Dear colleague,

Randomly placed charges at an oxide interface give the surface potential a variance that grows as the logarithm of the ratio of two lengths: the gate distance and the depth of the carriers that feel the potential. This letter derives that law with its additive constant, follows each parameter to its small and large limits, and ends with numbers for GaN under Al$_2$O$_3$.

\paragraph{Model and conventions.}
The depth $z$ runs into the semiconductor, which fills $z>0$ and has permittivity $\varepsilon_s$. The oxide, of permittivity $\varepsilon_{ox}$, fills $-t<z<0$, and an ideal metal gate lies at $z=-t$. Both permittivities are absolute, in SI units, and both media are linear and isotropic. Point charges $q>0$ sit at $z=0$, at independent, uniformly distributed positions of mean areal density $N_f$. The carriers that probe the potential are so dilute that their own screening is left out, and no other mobile charge is present in the semiconductor.

The probing carriers have a normalised depth profile $g(z)$. The quantity of interest is the potential averaged over this profile,
\begin{equation}
\psi(\mathbf r)=\int_0^\infty g(z)\,\phi(\mathbf r,z)\,dz ,
\end{equation}
where $\mathbf r$ is the position in the plane. For electrons with a fixed profile, $-e\psi$ is the first-order shift of the energy. The symbol $\sigma_\psi^2$ denotes the variance of $\psi$ at one point of the plane.

\paragraph{What dimensions decide.}
The charge enters the potential through $q/\varepsilon$, which has the unit V\,m. Hence $q^2N_f/\varepsilon^2$ is a squared voltage without the help of $t$ or of any carrier depth. For a thin carrier sheet at depth $d$, the remaining dimensionless groups are $d/t$, $\varepsilon_s/\varepsilon_{ox}$ and $N_ft^2$. Independent charges contribute additively to the variance, so $\sigma_\psi^2$ is proportional to $N_f$, and the third group drops out:
\begin{equation}
\sigma_\psi^2=B\,J\!\left(\frac dt,\frac{\varepsilon_s}{\varepsilon_{ox}}\right),\qquad
B=\frac{q^2N_f}{2\pi(\varepsilon_s+\varepsilon_{ox})^2}.
\end{equation}
Two scaling rules follow. If $t$ and $d$ shrink together at fixed $N_f$, the variance stays the same. If they shrink by a factor $s$ while the number of charges per area $t^2$ is kept, $N_f$ grows by $s^2$ and $\sigma_\psi$ grows by $s$.

\paragraph{The response to one charge.}
In a plane-wave component of wavenumber $k$, the potential varies as $e^{-kz}$ in the semiconductor and as $\sinh k(z+t)$ in the oxide. Continuity at $z=0$ and Gauss's law with the charge $q$ give
\begin{equation}
\phi_k(z)=\frac{q\,e^{-kz}}{k\,[\varepsilon_s+\varepsilon_{ox}\coth kt]} .
\end{equation}
Campbell's theorem for a Poisson process states that the variance is $N_f\int|\phi|^2d^2r$. By Parseval's theorem this equals $N_f\int|\phi_k|^2d^2k/(2\pi)^2$. With $x=kt$ and $\delta=d/t$, a sheet at depth $d$ therefore has
\begin{equation}
J=\int_0^\infty\frac{dx}{x}\,e^{-2\delta x}R^2(x),\qquad
R=\frac{1-u}{1-\beta u},\quad u=e^{-2x},
\end{equation}
where
\begin{equation}
\beta=\frac{\varepsilon_s-\varepsilon_{ox}}{\varepsilon_s+\varepsilon_{ox}} .
\end{equation}
The gate makes $R$ vanish at small $x$, and the depth $d$ cuts off large $x$. Between the two cutoffs the integrand is close to $1/x$, which is the source of the logarithm. Removing either cutoff makes the variance diverge: the first divergence comes from distant charges, the second from the nearest ones.

\paragraph{Gate far away: the logarithm, its constant and its correction.}
Subtract $\int_0^\infty e^{-2\delta x}(1-e^{-2x})\,dx/x=\ln[(1+\delta)/\delta]$ from $J$ and let $\delta\to0$ in what remains. The result is
\begin{equation}
J=\ln\frac td+C(\beta)+D(\beta)\,\frac dt+\dots ,\qquad
C=\int_0^\infty\frac{dx}{x}\left[R^2-1+e^{-2x}\right].
\end{equation}
For $|\beta|<1$ the constant also follows from the power series $R^2=1+\sum_{n\ge1}c_nu^n$, with
\begin{equation}
c_n=(n+1)\beta^n-2n\beta^{n-1}+(n-1)\beta^{n-2}.
\end{equation}
Since $R=0$ at $u=1$, the coefficients satisfy $1+\sum c_n=0$, and Frullani's integral gives
\begin{equation}
J=-\ln\delta-\sum_{n\ge1}c_n\ln(n+\delta).
\end{equation}
Expansion in $\delta$ yields $C=-\sum c_n\ln n$ and $D=-\sum c_n/n$. The second sum equals $\int_0^1(1-R^2)\,du/u$, which is elementary:
\begin{equation}
D=1-\frac1\beta-\frac{(1-\beta^2)\ln(1-\beta)}{\beta^2},\qquad D(0)=\frac32 .
\end{equation}

For equal permittivities $\beta=0$, and the series ends after two terms:
\begin{equation}
J=\ln\frac{(d+t)^2}{d\,(d+2t)} .
\end{equation}
This case serves as a check on the other limits. For $d\ll t$ it reduces to $\ln(t/2d)$, so $C(0)=-\ln2$.

\paragraph{What the cutoff means for a real profile.}
For a profile $g(z)$, the squared response contains $e^{-k(z+z')}$ averaged over two depths $z$ and $z'$ drawn independently from $g$. Each pair acts as a sheet at depth $(z+z')/2$. The logarithm therefore keeps its form, with the cutoff length
\begin{equation}
\ln\lambda=\left\langle\ln\frac{z+z'}2\right\rangle ,
\end{equation}
and the correction contains the mean depth $\bar z$, because the average of $(z+z')/2$ is $\bar z$:
\begin{equation}
\sigma_\psi^2=\frac{q^2N_f}{2\pi(\varepsilon_s+\varepsilon_{ox})^2}
\left[\ln\frac t\lambda+C(\beta)+D(\beta)\frac{\bar z}t+\dots\right].
\end{equation}
By Jensen's inequality $\lambda\le\bar z$, with equality for a thin sheet.

Take the Fang--Howard profile $g=\tfrac12b^3z^2e^{-bz}$, for which $\bar z=3/b$. The sum $b(z+z')$ then has a gamma distribution of order 6, and
\begin{equation}
\lambda=\frac{\bar z}{6}\,e^{\Psi(6)},
\end{equation}
where $\Psi$ is the digamma function. Numerically $\lambda$ is 0.918 times $\bar z$. The corresponding variance without expansion follows from replacing $e^{-2\delta x}$ in $J$ by $(1+x\bar z/3t)^{-6}$.

\paragraph{Gate close.}
Now let the sheet lie much deeper than the gate distance, $d\gg t$. The factor $e^{-2\delta x}$ selects small $x$, where
\begin{equation}
R\simeq\frac{\varepsilon_s+\varepsilon_{ox}}{\varepsilon_{ox}}\,x\left(1-\frac{\varepsilon_s}{\varepsilon_{ox}}x\right).
\end{equation}
Integration gives
\begin{equation}
\sigma_\psi^2\simeq\frac{q^2N_f}{8\pi\varepsilon_{ox}^2}\,\frac{t^2}{d^2}
\left[1-\frac{2\varepsilon_st}{\varepsilon_{ox}d}\right].
\end{equation}
Each charge and its image in the gate form a dipole, so the logarithm is replaced by a power. The semiconductor permittivity has left the leading term and appears first in the correction. The expansion requires both $t\ll d$ and $\varepsilon_st\ll\varepsilon_{ox}d$.

\paragraph{The permittivity ratio.}
Three limits of this parameter have simple forms.

\emph{Nearly equal permittivities.} Differentiating $C$ at $\beta=0$ gives
\begin{equation}
C\simeq-\ln2+2\beta\ln\frac43 .
\end{equation}

\emph{Oxide permittivity dominant,} $p=\varepsilon_s/\varepsilon_{ox}\ll1$. Here $R\to\tanh x$ and $1+\beta\simeq2p$. The constant becomes
\begin{equation}
C\simeq C_-+S\,p,\qquad
S=4\int_0^\infty\frac{dx}x\,\frac{u(1-u)^2}{(1+u)^3},
\end{equation}
with $C_-=$ −1.06 and $S=$ 0.487. The prefactor $B$ tends to $q^2N_f/2\pi\varepsilon_{ox}^2$, with the correction factor $1-2p$.

\emph{Semiconductor permittivity dominant,} $\eta=\varepsilon_{ox}/\varepsilon_s\ll1$. For $x\ll1$ the response is $R\simeq x/(x+\eta)$, which reaches 1 already at $x\gg\eta$. Inserting it in $C$ gives
\begin{equation}
C\simeq\ln\frac{\varepsilon_s}{\varepsilon_{ox}}-1-\gamma-\ln2 ,
\end{equation}
where $\gamma$ is Euler's constant. The length at which the gate cuts off the logarithm now scales as $t\varepsilon_s/\varepsilon_{ox}$.

\paragraph{Where the crossovers lie.}
The constant can be absorbed in a length $t_c=t\,e^{C}$, so that the leading logarithm reads $\sigma_\psi^2=B\ln(t_c/\lambda)$. This expression vanishes at $\lambda=t_c$, and the logarithmic regime is thus $\lambda\ll t_c$. In the three permittivity limits
\begin{equation}
t_c\simeq\frac t2,\qquad t_c\simeq e^{C_-}\,t,\qquad
t_c\simeq\frac{e^{-1-\gamma}}2\,\frac{\varepsilon_s}{\varepsilon_{ox}}\,t ,
\end{equation}
for equal permittivities, a dominant oxide and a dominant semiconductor respectively. The numerical factors of the last two are 0.346 and 0.103.

A second criterion uses the slope. For equal permittivities and a thin sheet,
\begin{equation}
\frac{\partial J}{\partial\ln t}=\frac{2}{(1+\delta)(2+\delta)} ,
\end{equation}
which is 1 in the logarithmic regime. It has fallen to one half at $\delta=(\sqrt{17}-3)/2$, that is at $d=$ 0.562 $t$. Both criteria place the crossover at a depth of about half the gate distance.

\paragraph{The charge density: size and shape.}
The variance is linear in $N_f$ at every density, so this parameter has no crossover in $\sigma_\psi$. Its crossover lies in the shape of the distribution. The general form of Campbell's theorem gives the cumulants $\kappa_m=N_f\int\phi^m\,d^2r$ for $m\ge2$. The standardised cumulants therefore scale as
\begin{equation}
\frac{\kappa_m}{\sigma_\psi^m}\propto N_f^{1-m/2},
\end{equation}
and all those with $m\ge3$ vanish at high density, which leaves a Gaussian. At low density they grow, and the distribution acquires a tail from places close to a single charge.

For a sheet at depth $d\ll t$ the third cumulant comes from the nearest charges. There $\phi=q/[2\pi(\varepsilon_s+\varepsilon_{ox})\sqrt{r^2+d^2}]$, and since $\int_0^\infty r\,(r^2+d^2)^{-3/2}dr=1/d$, the skewness is
\begin{equation}
\frac{\kappa_3}{\sigma_\psi^3}\simeq\frac{1}{d\,\sqrt{2\pi N_f}\;J^{3/2}} .
\end{equation}
It reaches 1 at $N_f\simeq1/(2\pi d^2J^3)$. Negative charges reverse the sign of the skewness and leave the variance unchanged.

The mean potential behaves differently. It follows from $\phi_k$ at $k\to0$ as
\begin{equation}
\langle\psi\rangle=\frac{qN_ft}{\varepsilon_{ox}} ,
\end{equation}
linear in $t$ and independent of the carrier depth. By linearity, a change of gate bias can cancel this mean without changing $\sigma_\psi$. If independent charges $+q$ and $-q$ with densities $N_+$ and $N_-$ are present, the mean contains $N_+-N_-$, whereas the variance contains $N_++N_-$. A vanishing mean shift is therefore no evidence of a vanishing variance.

\paragraph{Numbers for GaN under Al$_2$O$_3$.}
Your interface carries 10¹³ cm$^{-2}$ of fixed charge, which I take as singly charged, positive and Poisson distributed. The relative permittivities are the compiled static values along the $c$ axis: 10.4 for wurtzite GaN (Ioffe Institute) and 11.614 for corundum Al$_2$O$_3$ (Stokey 2021). The model uses each of them as an isotropic constant. I assume an oxide thickness of 20 nm and a Fang--Howard profile with an assumed mean depth of 2 nm.

These inputs give $\beta=$ −0.0551, so the stack lies near the limit of equal permittivities. The constants are $C=$ −0.724 and $D=$ 1.54, and the two-term formula for $C$ gives −0.725. The voltage scale is $\sqrt B=$ 104 mV, the cutoff is $\lambda=$ 1.84 nm, and the crossover length is $t_c=$ 9.70 nm.

The full integral gives $\sigma_\psi=$ 139 mV. The mean shift is 3.12 V. The table repeats the calculation for three further assumed thicknesses at the same carrier profile. Its columns hold the full integral, the leading logarithm with $C$, and the same with the term $D\bar z/t$ added.

\begin{center}
\begin{tabular}{cccc}
$t$ (nm) & full (mV) & logarithm (mV) & with correction (mV)\\
\hline
5 & 90.9 & 54.7 & 98.0\\
10 & 116 & 102 & 117\\
20 & 139 & 134 & 140\\
40 & 162 & 159 & 162
\end{tabular}
\end{center}

The bare logarithm lies below the full result in every row. With the correction added, the value comes closer to the full integral in every row.

The plot below shows $\sigma_\psi^2/B$ against the oxide thickness for this stack, with the mean carrier depth held at 2 nm. At large $t$ the full integral approaches the straight line of the leading logarithm, but it stays positive where that line crosses zero, at $t=$ 3.79 nm. The correction follows the full integral to smaller thicknesses than the bare logarithm does, and then overshoots it.

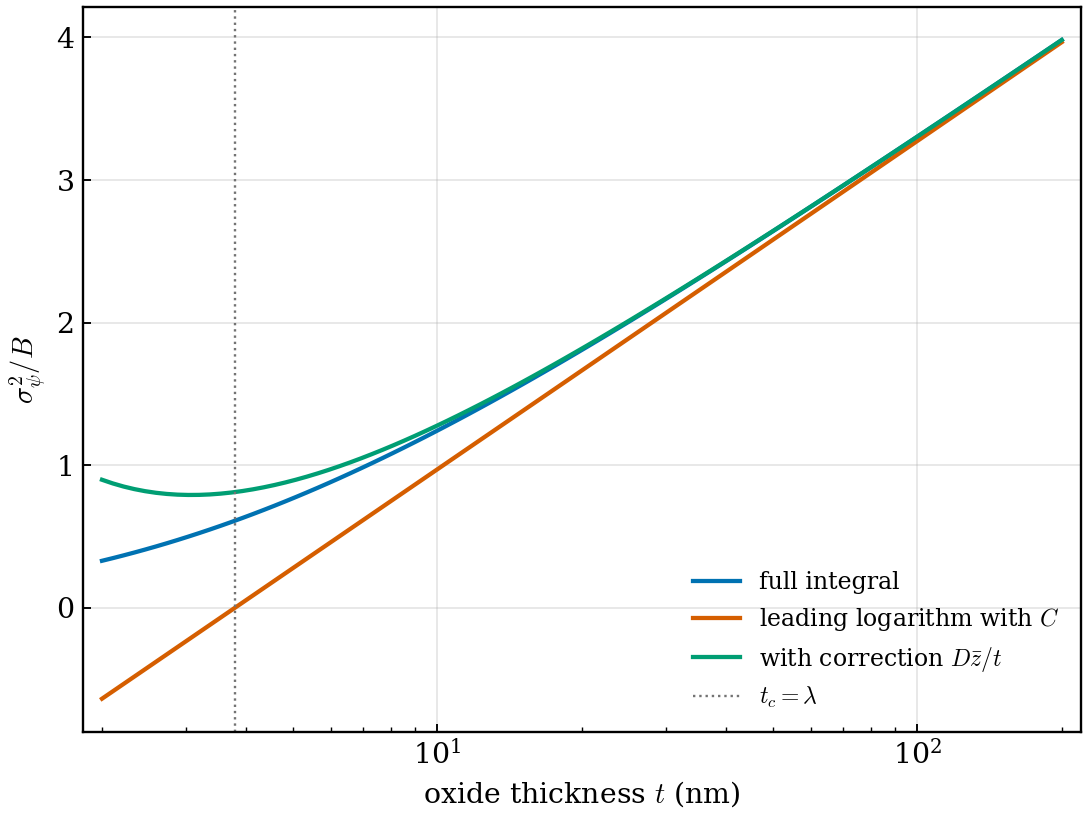

The weak dependence on thickness can be put in one number. To double $\sigma_\psi$ from its value at 20 nm, $J$ must grow fourfold. Through the logarithmic form this needs
\begin{equation}
t'=\lambda\,e^{4J-C},
\end{equation}
which is 5.24 $\mu$m. A fourfold charge density has the same effect at unchanged thickness.

For the shape of the distribution, replace the profile by a thin sheet at depth $\lambda$, which has the same leading logarithm. Summing the images in the gate and the interface gives a skewness of 0.185, whereas the formula for $d\ll t$ gives 0.285. The formula overestimates the skewness here because it leaves the images out of the third cumulant. Because the skewness varies as $N_f^{-1/2}$, it would reach 1 at a density of 3.41 × 10¹¹ cm$^{-2}$. Your density lies above this crossover, on the side where the distribution tends to a Gaussian.

For this model stack, then, charge density sets the variance in direct proportion, while oxide thickness and carrier depth enter through the logarithm of their ratio as long as $\lambda\ll t_c$.